\section{Elastic driving force and homogenisation in a diffuse coherent interface}

\subsection{Premises and conventions}

A planar interface separates phase 1 (monoclinic in the illustration) from phase 2 (tetragonal). A phase field $\phi$ runs from 0 in phase 2 to 1 in phase 1. The fraction of phase 1 at a point is $h(\phi)$, a smooth function with $h(0)=0$, $h(1)=1$ and $h'\ge 0$. Strains are small, body forces are absent, and the unit normal $\boldsymbol n$ points along $x$ into phase 1. Each phase is linear elastic with energy density and stress
\begin{equation}
w_i(\boldsymbol e_i)=\tfrac12(\boldsymbol e_i-\boldsymbol e_i^0):\boldsymbol C_i:(\boldsymbol e_i-\boldsymbol e_i^0),\qquad
\boldsymbol\sigma_i=\frac{\partial w_i}{\partial\boldsymbol e_i}=\boldsymbol C_i:(\boldsymbol e_i-\boldsymbol e_i^0),
\end{equation}
where $\boldsymbol e_i^0$ is the stress-free strain. The stiffness $\boldsymbol C_i$ has the usual major and minor symmetries and is positive definite on symmetric tensors. We write $\mathrm{sym}(\boldsymbol a\otimes\boldsymbol n)=\tfrac12(\boldsymbol a\otimes\boldsymbol n+\boldsymbol n\otimes\boldsymbol a)$.

The constitutive premise is that a point inside the interface behaves as a fine laminate of the two phases with layers normal to $\boldsymbol n$. Its mean strain is
\begin{equation}
\boldsymbol e=h\,\boldsymbol e_1+(1-h)\,\boldsymbol e_2 .
\label{eq:mean}
\end{equation}
Displacement is continuous across the layers, so the displacement gradients of the two phases differ by $\boldsymbol a\otimes\boldsymbol n$ for some vector $\boldsymbol a$ (Hadamard's condition). Therefore
\begin{equation}
\boldsymbol e_1-\boldsymbol e_2=\boldsymbol S,\quad \boldsymbol S=\mathrm{sym}(\boldsymbol a\otimes\boldsymbol n),\qquad
\boldsymbol e_1=\boldsymbol e+(1-h)\boldsymbol S,\quad \boldsymbol e_2=\boldsymbol e-h\boldsymbol S .
\label{eq:split}
\end{equation}

\subsection{The homogenised energy}

The vector $\boldsymbol a$ is an internal variable. The energy density of the laminate is the minimum
\begin{equation}
W(\boldsymbol e,h,\boldsymbol n)=\min_{\boldsymbol a}\,g,\qquad
g=h\,w_1(\boldsymbol e+(1-h)\boldsymbol S)+(1-h)\,w_2(\boldsymbol e-h\boldsymbol S).
\label{eq:W}
\end{equation}
Varying $\boldsymbol a$ gives
\begin{equation}
\delta g=h(1-h)(\boldsymbol\sigma_1-\boldsymbol\sigma_2):\mathrm{sym}(\delta\boldsymbol a\otimes\boldsymbol n)
=h(1-h)\,\delta\boldsymbol a\cdot(\boldsymbol\sigma_1-\boldsymbol\sigma_2)\boldsymbol n ,
\end{equation}
because the stresses are symmetric. For $0<h<1$ stationarity is thus traction continuity, $\boldsymbol\sigma_1\boldsymbol n=\boldsymbol\sigma_2\boldsymbol n$.

To solve this condition, define the acoustic tensor $\boldsymbol A_i$ by $(\boldsymbol C_i:\mathrm{sym}(\boldsymbol a\otimes\boldsymbol n))\boldsymbol n=\boldsymbol A_i\boldsymbol a$. It is positive definite, since $\boldsymbol a\cdot\boldsymbol A_i\boldsymbol a=\boldsymbol S:\boldsymbol C_i:\boldsymbol S>0$ for $\boldsymbol a\ne 0$. Let $\Delta\boldsymbol t$ be the traction mismatch when both phases carry the mean strain:
\begin{equation}
\Delta\boldsymbol t=\left[\boldsymbol C_1:(\boldsymbol e-\boldsymbol e_1^0)-\boldsymbol C_2:(\boldsymbol e-\boldsymbol e_2^0)\right]\boldsymbol n .
\end{equation}
Expanding $g$ in powers of $\boldsymbol a$, the quadratic terms carry the weights $h(1-h)^2$ and $(1-h)h^2$, so that
\begin{equation}
g=W_V+h(1-h)\left[\Delta\boldsymbol t\cdot\boldsymbol a+\tfrac12\boldsymbol a\cdot\boldsymbol K\boldsymbol a\right],\qquad
\boldsymbol K=(1-h)\boldsymbol A_1+h\boldsymbol A_2 ,
\end{equation}
where $W_V=h\,w_1(\boldsymbol e)+(1-h)\,w_2(\boldsymbol e)$ is the equal-strain (Voigt) energy. As $\boldsymbol K$ is positive definite, the minimiser is unique:
\begin{equation}
\boldsymbol a=-\boldsymbol K^{-1}\Delta\boldsymbol t,\qquad
W=W_V-\tfrac12h(1-h)\,\Delta\boldsymbol t\cdot\boldsymbol K^{-1}\Delta\boldsymbol t .
\label{eq:solution}
\end{equation}

\paragraph{Bounds.} The choice $\boldsymbol a=0$ is admissible in \eqref{eq:W} and gives $W_V$. If compatibility is dropped, and $\boldsymbol e_1,\boldsymbol e_2$ may be any pair that obeys \eqref{eq:mean}, the minimum is the equal-stress (Reuss) energy $W_R$. Minimisation over a larger set cannot raise the minimum, hence at given $\boldsymbol e$ and $h$
\begin{equation}
W_R\le W\le W_V .
\label{eq:bounds}
\end{equation}

\subsection{The driving force}

Differentiate $W$ with respect to $h$ at fixed $\boldsymbol e$ and $\boldsymbol n$. The change of the minimiser $\boldsymbol a$ does not contribute, since $\partial g/\partial\boldsymbol a=0$. At fixed $\boldsymbol a$, \eqref{eq:split} gives $\partial\boldsymbol e_1/\partial h=\partial\boldsymbol e_2/\partial h=-\boldsymbol S$. Therefore
\begin{equation}
\frac{\partial W}{\partial h}=w_1-w_2-\left[h\boldsymbol\sigma_1+(1-h)\boldsymbol\sigma_2\right]:\boldsymbol S .
\end{equation}
The same argument applied to $\boldsymbol e$ gives the macroscopic stress $\boldsymbol\sigma=\partial W/\partial\boldsymbol e=h\boldsymbol\sigma_1+(1-h)\boldsymbol\sigma_2$. The derivative with respect to the phase field is
\begin{equation}
\frac{\partial W}{\partial\phi}=h'(\phi)\,f,\qquad
f=w_1-w_2-\boldsymbol\sigma:(\boldsymbol e_1-\boldsymbol e_2)=w_1-w_2-\boldsymbol t\cdot\boldsymbol a ,
\label{eq:force}
\end{equation}
with the common traction $\boldsymbol t=\boldsymbol\sigma\boldsymbol n$. The thermodynamic force on $\phi$ is $-\partial W/\partial\phi$, so a negative $f$ favours the growth of phase 1.

If $\boldsymbol n$ is computed as $\nabla\phi/|\nabla\phi|$, the variational derivative of the elastic energy also contains $-\nabla\cdot(\partial W/\partial\nabla\phi)$. Here
\begin{equation}
\frac{\partial W}{\partial\nabla\phi}=\frac{1}{|\nabla\phi|}(\boldsymbol I-\boldsymbol n\otimes\boldsymbol n)\frac{\partial W}{\partial\boldsymbol n}
\end{equation}
is tangential to the interface. In a planar interface it depends on $x$ alone, so its divergence vanishes and \eqref{eq:force} is the whole elastic term.

\paragraph{The Eshelby jump.} Let $\boldsymbol H_i$ be the displacement gradient of phase $i$, with $\boldsymbol H_1-\boldsymbol H_2=\boldsymbol a\otimes\boldsymbol n$, and let $\boldsymbol\Sigma_i=w_i\boldsymbol I-\boldsymbol H_i^{T}\boldsymbol\sigma_i$. Then
\begin{equation}
\boldsymbol n\cdot(\boldsymbol\Sigma_1-\boldsymbol\Sigma_2)\boldsymbol n
=w_1-w_2-\boldsymbol t\cdot(\boldsymbol H_1-\boldsymbol H_2)\boldsymbol n=w_1-w_2-\boldsymbol t\cdot\boldsymbol a=f .
\end{equation}

\subsection{Why the laminate has no elastic interface excess}

In a planar state the strain has the form $\boldsymbol e(x)=\boldsymbol E+\mathrm{sym}(\boldsymbol b(x)\otimes\boldsymbol n)$. Here $\boldsymbol E$ is constant with $\boldsymbol E\boldsymbol n=0$, and $\boldsymbol b$ is the $x$ derivative of the remaining displacement. Equilibrium, $\mathrm d(\boldsymbol\sigma\boldsymbol n)/\mathrm dx=0$, makes $\boldsymbol t$ uniform. By \eqref{eq:split} the phase strains are $\boldsymbol e_i=\boldsymbol E+\mathrm{sym}(\boldsymbol b_i\otimes\boldsymbol n)$, and traction continuity requires
\begin{equation}
\boldsymbol A_i\boldsymbol b_i=\boldsymbol t-\left[\boldsymbol C_i:(\boldsymbol E-\boldsymbol e_i^0)\right]\boldsymbol n .
\end{equation}
The right-hand side does not depend on $x$. Hence $\boldsymbol b_1$, $\boldsymbol b_2$, $\boldsymbol a=\boldsymbol b_1-\boldsymbol b_2$ and $f$ are constant through the interface.

Under a fixed traction the potential energy per volume is $\omega=W-\boldsymbol t\cdot\boldsymbol b$, where $-\boldsymbol t\cdot\boldsymbol b$ is the potential of the load. With $\boldsymbol b=h\boldsymbol b_1+(1-h)\boldsymbol b_2$,
\begin{equation}
\omega=h\,\omega_1+(1-h)\,\omega_2,\qquad \omega_i=w_i-\boldsymbol t\cdot\boldsymbol b_i,\qquad \omega_1-\omega_2=f .
\label{eq:omega}
\end{equation}
The excess energy per area over a sharp interface at $x=0$ is
\begin{equation}
\Gamma=\int_{-\infty}^{0}(\omega-\omega_2)\,\mathrm dx+\int_0^\infty(\omega-\omega_1)\,\mathrm dx
=f\left[\int_{-\infty}^0h\,\mathrm dx-\int_0^\infty(1-h)\,\mathrm dx\right].
\label{eq:excess}
\end{equation}
For a profile with $h(-x)=1-h(x)$ the two integrals are equal, and $\Gamma=0$ at any width.

\subsection{The spurious energy of equal strain}

\paragraph{One dimension.} Take one strain component $e$, a common modulus $C$, and stress-free strains $e_1^0=e_0$ and $e_2^0=0$. Completing the square in the equal-strain energy gives
\begin{equation}
W_V=\tfrac12hC(e-e_0)^2+\tfrac12(1-h)Ce^2
=\tfrac12C(e-he_0)^2+\tfrac12Ce_0^2\,h(1-h).
\label{eq:oneD}
\end{equation}
In \eqref{eq:solution} we have $\Delta t=-Ce_0$ and $K=C$, so the laminate energy is the first term. The second term does not depend on $e$. Both schemes therefore have the same stress and the same mean strain in equilibrium, and equal strain adds
\begin{equation}
\Gamma_V=\tfrac12Ce_0^2\int_{-\infty}^{\infty}h(1-h)\,\mathrm dx .
\end{equation}

\paragraph{Three dimensions with common stiffness.} Let $\boldsymbol C_1=\boldsymbol C_2=\boldsymbol C$, $\boldsymbol e_1^0=\boldsymbol e_0$, $\boldsymbol e_2^0=0$, and $\boldsymbol\tau=(\boldsymbol C:\boldsymbol e_0)\boldsymbol n$. Substituting \eqref{eq:split} into $g$, the terms linear in $\boldsymbol S-\boldsymbol e_0$ cancel and
\begin{equation}
g=\tfrac12(\boldsymbol e-h\boldsymbol e_0):\boldsymbol C:(\boldsymbol e-h\boldsymbol e_0)
+\tfrac12h(1-h)(\boldsymbol S-\boldsymbol e_0):\boldsymbol C:(\boldsymbol S-\boldsymbol e_0).
\label{eq:decomp}
\end{equation}
Without compatibility $\boldsymbol S$ may equal $\boldsymbol e_0$, so the first term is $W_R$. With compatibility \eqref{eq:solution} gives $\boldsymbol a=\boldsymbol A^{-1}\boldsymbol\tau$. Setting $\boldsymbol a=0$ gives $W_V$. The three energies are related by
\begin{equation}
W=W_R+\tfrac12h(1-h)R,\qquad W_V=W+\tfrac12h(1-h)Q,
\label{eq:three}
\end{equation}
\begin{equation}
Q=\boldsymbol\tau\cdot\boldsymbol A^{-1}\boldsymbol\tau,\qquad R=\boldsymbol e_0:\boldsymbol C:\boldsymbol e_0-Q\ge0 .
\end{equation}
Here $Q$ is the part of the transformation energy that a compatible strain jump relaxes, and $R$ is the part that coherency retains. As $Q$ does not depend on $\boldsymbol e$, the equilibrium strains again agree, and for a symmetric profile equal strain has the excess
\begin{equation}
\Gamma_V=\tfrac12Q\int_{-\infty}^{\infty}h(1-h)\,\mathrm dx .
\label{eq:GV}
\end{equation}
A profile that depends on $x/\ell$ alone makes this integral, and so $\Gamma_V$, proportional to $\ell$.

The local force changes as well. Differentiating \eqref{eq:three} at fixed $\boldsymbol e$,
\begin{equation}
\frac{\partial W_V}{\partial h}=f+\tfrac12(1-2h)Q .
\label{eq:localforce}
\end{equation}
Since $\int_0^1(1-2h)\,\mathrm dh=0$, the added force has no net effect on the planar driving force integrated across the interface, but it acts against phase 1 where $h<\tfrac12$ and for it where $h>\tfrac12$.

\paragraph{A definite profile.} Choose
\begin{equation}
\phi=\tfrac12\left[1+\tanh(2x/\ell)\right],\qquad h=\phi^2(3-2\phi).
\end{equation}
The largest slope of $\phi$ is $1/\ell$, which defines the width $\ell$, and $\mathrm d\phi/\mathrm dx=4\phi(1-\phi)/\ell$. The profile is symmetric in the sense used above. With $1-h=(1-\phi)^2(1+2\phi)$ and $p=\phi(1-\phi)$ one has $h(1-h)=p^2(3+4p)$, so
\begin{equation}
\int_{-\infty}^{\infty}h(1-h)\,\mathrm dx=\frac{\ell}{4}\int_0^1(3p+4p^2)\,\mathrm d\phi
=\frac{\ell}{4}\left(\frac{3}{6}+\frac{4}{30}\right)=\frac{19}{120}\,\ell .
\label{eq:integral}
\end{equation}

\subsection{Illustration: a model tetragonal--monoclinic interface in ZrO$_2$}

The model gives both phases the same isotropic stiffness, with assumed Lam\'e constants $\lambda=$ 120 GPa and $\mu=$ 80 GPa. Let $\boldsymbol m$ and $\boldsymbol p$ be orthogonal unit vectors in the interface. The monoclinic phase has the stress-free strain, relative to the tetragonal one,
\begin{equation}
\boldsymbol e_0=\delta\,\boldsymbol n\otimes\boldsymbol n+\gamma\,\mathrm{sym}(\boldsymbol m\otimes\boldsymbol n)+\eta\,\boldsymbol p\otimes\boldsymbol p ,
\end{equation}
with an assumed normal strain $\delta=$ 0.03, engineering shear $\gamma=$ 0.15 and in-plane misfit $\eta=$ 0.01. The assumed load is a shear traction $\boldsymbol t=s\,\boldsymbol m$ with $s=$ 200 MPa, and $\boldsymbol E=0$. The assumed width is $\ell=$ 5 nm.

For isotropic stiffness $\boldsymbol A=\mu\boldsymbol I+(\lambda+\mu)\boldsymbol n\otimes\boldsymbol n$ and $\boldsymbol\tau=[(\lambda+2\mu)\delta+\lambda\eta]\boldsymbol n+\mu\gamma\,\boldsymbol m$. Hence
\begin{equation}
Q=\frac{[(\lambda+2\mu)\delta+\lambda\eta]^2}{\lambda+2\mu}+\mu\gamma^2,\qquad
R=\frac{4\mu(\lambda+\mu)}{\lambda+2\mu}\,\eta^2 .
\label{eq:QR}
\end{equation}
The misfit $\eta$ alone produces $R$, because the other two parts of $\boldsymbol e_0$ have the compatible form $\mathrm{sym}(\boldsymbol a\otimes\boldsymbol n)$. The values are $Q=$ 2130 J\,cm$^{-3}$ and $R=$ 22.9 J\,cm$^{-3}$.

For the driving force, write $\boldsymbol e_1-\boldsymbol e_0=\boldsymbol e_2+(\boldsymbol S-\boldsymbol e_0)$ with $\boldsymbol e_2=\mathrm{sym}(\boldsymbol b_2\otimes\boldsymbol n)$. The cross term in $w_1$ is $\boldsymbol b_2\cdot(\boldsymbol A\boldsymbol a-\boldsymbol\tau)=0$, so $w_1-w_2=\tfrac12R$. Since $\boldsymbol m\cdot\boldsymbol a=\gamma$,
\begin{equation}
f=\tfrac12R-s\gamma .
\label{eq:fmodel}
\end{equation}
This gives $f=$ −18.6 J\,cm$^{-3}$. In this model the load outweighs the retained coherency energy, and the elastic force favours the monoclinic phase.

At the middle of the interface, $h=\tfrac12$, \eqref{eq:three} places the laminate energy 2.86 J\,cm$^{-3}$ above the Reuss energy, and the Voigt energy 269 J\,cm$^{-3}$ above it. By \eqref{eq:localforce} the spurious local force of equal strain reaches $\tfrac12Q=$ 1060 J\,cm$^{-3}$ at the edges of the profile, more than the magnitude of $f$.

From \eqref{eq:GV} and \eqref{eq:integral} the spurious energy is
\begin{equation}
\Gamma_V=\frac{19}{240}\,Q\,\ell ,
\end{equation}
which equals 0.843 J\,m$^{-2}$. It exceeds an assumed interfacial energy of 0.5 J\,m$^{-2}$ from the non-elastic terms. By proportionality, $\Gamma_V$ would equal that energy at a width of 2.97 nm. The laminate scheme has $\Gamma=0$ for the same profile at either width.

The potential energy density $\omega-\omega_2$, with $W_V$ in place of $W$ for equal strain, is plotted across the interface for $\ell=$ 5 nm, $s=$ 200 MPa and the stiffness and stress-free strains given above. The laminate passes monotonically from zero in the tetragonal phase to $f$ in the monoclinic phase, whereas equal strain adds a hump inside the interface. The area between the two curves is $\Gamma_V$.

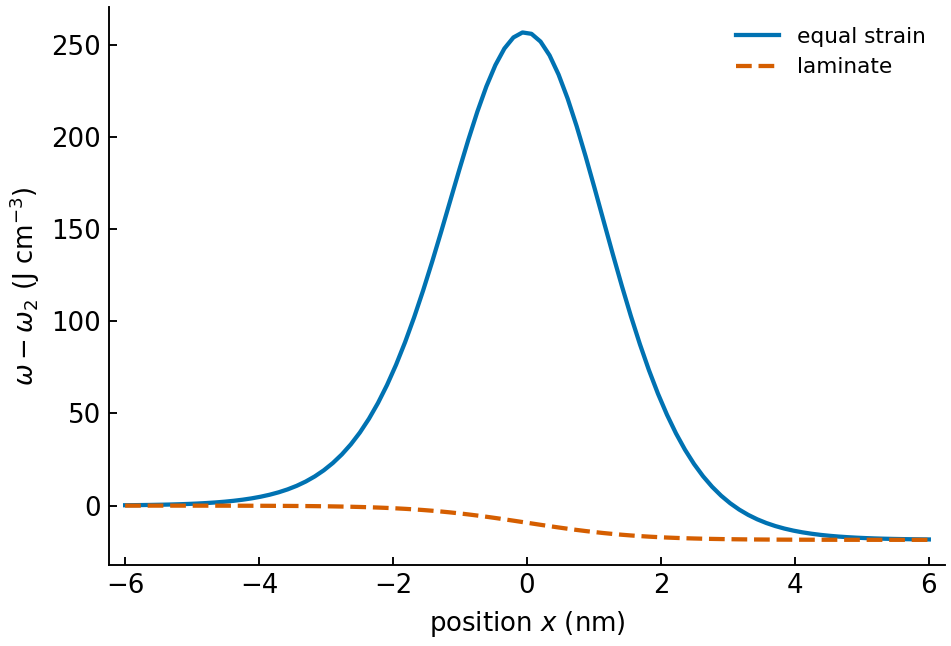

